## Premises and notation

I want the density of nuclei left when the growing diffusion zones have shut down progressive nucleation. Densities are numbers per electrode area. The potential step is at $t=0$, $u$ is the birth time of a nucleus, and $w=t-u$ is its age. My premises are these.

1. The electrode is large, flat and inert between the nuclei. It carries $N_0$ randomly placed sites per area, each firing independently at constant rate $A$. While nucleation lasts, $At\ll1$, so the birth rate on uncovered area stays at its initial value $J=AN_0$.
2. A nucleus starts with zero radius and grows as a hemisphere. The metal ion has bulk concentration $c$, diffusivity $D$ and zero concentration at the metal surface. Migration and convection are absent, and the diffusion field around a nucleus is quasi-steady. $V_m$ is the molar volume of the deposit.
3. I replace the hemispherical supply of each nucleus by linear diffusion to a circular zone of the electrode. All zones share one diffusion layer, which has been growing since $t=0$. The zone area is the area that collects the same molar current.
4. No nucleus is born inside a zone. I find the covered fraction by a Poisson closure, stated in full below.

## Step 1: growth of one nucleus

Let $R$ be the nucleus radius. Outside it the quasi-steady concentration obeys Laplace's equation with $C(R)=0$ and $C(\infty)=c$:

$$C(r)=c\left(1-\frac{R}{r}\right),\qquad D\left.\frac{dC}{dr}\right|_{r=R}=\frac{Dc}{R}.$$

This field has no component normal to the electrode plane, so it also meets the no-flux condition on the inert surface. Each arriving mole adds a volume $V_m$, hence

$$\frac{dR}{dw}=\frac{V_mDc}{R}\quad\Rightarrow\quad R^2=2DcV_m\,w .$$

The molar current is the hemisphere area times the flux:

$$Q(w)=2\pi R^2\,\frac{Dc}{R}=2\pi DcR=\pi(2Dc)^{3/2}(V_m w)^{1/2}.$$

## Step 2: the equivalent zone

For linear diffusion from a half-space to a plane held at zero concentration since $t=0$, with $x$ the distance from the plane,

$$C(x,t)=c\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad D\left.\frac{\partial C}{\partial x}\right|_{x=0}=c\sqrt{\frac{D}{\pi t}} .$$

By premise 3 the zone area $S(t,u)$ satisfies $S\,c\sqrt{D/(\pi t)}=Q(t-u)$. Therefore

$$S(t,u)=\frac{\pi(2Dc)^{3/2}\sqrt{V_m(t-u)}}{c}\sqrt{\frac{\pi t}{D}}
=\pi kD\sqrt{t(t-u)},\qquad k=(8\pi cV_m)^{1/2}.$$

The product $cV_m$ is dimensionless, so $k$ is a pure number and $kDt$ is an area, as it must be.

## Step 3: extended coverage and the factor 4/3

I now let births occur at rate $J$ over the whole electrode, including places already inside zones. The births inside zones are phantoms, kept for the counting. The summed area of all these zones per electrode area, overlaps counted repeatedly, is the extended coverage

$$\theta_x(t)=\int_0^t J\,S(t,u)\,du
=\pi kDJ\,t^{1/2}\int_0^t w^{1/2}\,dw
=\frac{2\pi}{3}kDJt^2 .$$

I write this as

$$\theta_x=\frac{\pi}{2}k'DJt^2,\qquad k'=\frac43k=\frac43(8\pi cV_m)^{1/2}.$$

So the factor $4/3$ comes from the shared diffusion layer. If each zone had a layer of its own age instead, the flux would be $c\sqrt{D/(\pi w)}$ and the zone area $\pi kDw$. The integral would then give $\theta_x=(\pi/2)kDJt^2$, with $k$ in place of $k'$. I keep the shared layer of premise 3 throughout.

## Step 4: from extended to actual coverage

Take a fixed point of the electrode. A birth at time $u$ covers it at time $t$ if the birth lies within a disc of area $S(t,u)$ around the point. The births are independent, so the number of zones covering the point is Poisson distributed, with mean

$$\int_0^t J\,S(t,u)\,du=\theta_x(t).$$

The probability that no zone covers it, phantoms included, is $e^{-\theta_x}$. The closure of premise 4 takes this as the uncovered fraction:

$$1-\theta=e^{-\theta_x}.$$

I want to know which way this closure errs. The zone radius is $\sqrt{S/\pi}=(kD)^{1/2}[t(t-u)]^{1/4}$. For $u>0$ its growth speed diverges at birth, while the edge of an older zone moves at finite speed. A phantom born close enough to such an edge therefore sticks out and covers area that no real zone covers.

The real nuclei are a subset of all births, so their zones cover at most what all zones cover. With the same circular zones and strict exclusion, the uncovered fraction is thus at least $e^{-\theta_x}$. The density found below is accordingly a lower bound for that strict model, and it is the result of the model with the closure.

## Step 5: integration to the saturation density

Nuclei appear at rate $J$ on the uncovered fraction:

$$\frac{dN}{dt}=J\,e^{-at^2},\qquad a=\frac{\pi}{2}k'DJ .$$

With $N(0)=0$,

$$N(t)=J\int_0^t e^{-as^2}\,ds=\frac{J}{2}\sqrt{\frac{\pi}{a}}\;\mathrm{erf}(\sqrt a\,t).$$

As $t\to\infty$ the error function tends to 1. Inserting $a$,

$$N_s=\frac J2\sqrt{\frac{2}{k'DJ}}=\sqrt{\frac{J}{2k'D}},$$

that is,

$$\boxed{N_s=\left[\frac{AN_0}{2k'D}\right]^{1/2},\qquad k'=\frac43(8\pi cV_m)^{1/2}}$$

The natural time is the one in which the initial rate would produce $N_s$:

$$\tau=\frac{N_s}{J}=\frac{1}{\sqrt{2k'DJ}},\qquad N(t)=N_s\,\mathrm{erf}\!\left(\frac{\sqrt\pi}{2}\frac t\tau\right).$$

Two consequences follow. Four times the birth rate gives twice the density, because faster nucleation also closes the surface sooner. At fixed $AN_0$ and $D$, $k'\propto c^{1/2}$ gives $N_s\propto c^{-1/4}$: a richer solution feeds larger zones and leaves fewer nuclei.

## Numerical illustration: silver on glassy carbon, low site activity

I represent this deposition by a model with round parameters, so the results belong to the model. The ion concentration is set to 10 mol/m³. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 10⁻⁵ cm²/s |
| Molar volume $V_m$ | 10 cm³/mol |
| Site density $N_0$ | 10⁸ cm⁻² |
| Rate per site $A$ | 10⁻³ s⁻¹ |

The initial birth rate is $AN_0=$ 1.00 × 10⁵ cm⁻² s⁻¹, and the growth constant is $k'=$ 0.0668. The boxed formula gives

$N_s=$ **2.73 × 10⁵ cm⁻²**,

which corresponds to a length $N_s^{-1/2}=$ 19.1 µm per nucleus. The natural time is $\tau=$ 2.73 s.

To check premise 1, I take the time $t_f$ at which $N/N_s$ reaches 0.99. The error-function law gives $t_f=$ 5.62 s. The probability that a given site would have fired by then, even without exclusion, is $1-e^{-At_f}\le At_f=$ 0.00562. This is below one hundredth, so the constant birth rate is consistent with the chosen parameters.

At $t_f$ the zones cover a fraction $1-e^{-at_f^2}=$ 0.964 of the electrode. The oldest nucleus, growing freely, would have a radius of 1.06 µm. Giving this radius to $N_s$ nuclei bounds the fraction lying under metal by $\pi R^2N_s=$ 0.00966. In this model, then, nucleation is stopped by the diffusion zones while the metal itself occupies a small part of the surface.

The nucleus density levels off as the diffusion zones close over the electrode, while the bound on the fraction under metal stays close to zero. The curves show $N/N_s$, the zone coverage $\theta$ and the bound $\pi R^2N_s$, with $R$ the radius of the oldest nucleus at time $t$. Held fixed are $c=$ 10 mol/m³, $D=$ 10⁻⁵ cm²/s, $V_m=$ 10 cm³/mol and $AN_0=$ 1.00 × 10⁵ cm⁻² s⁻¹.

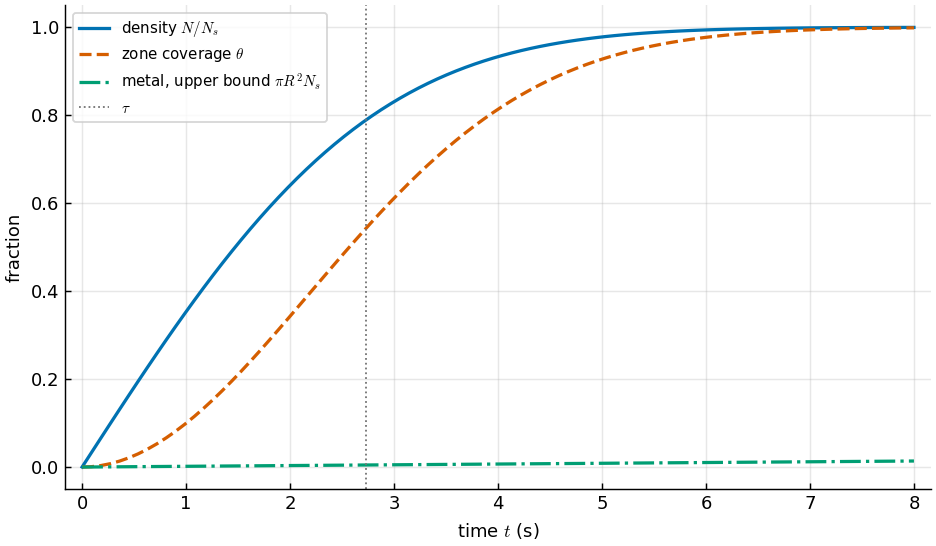

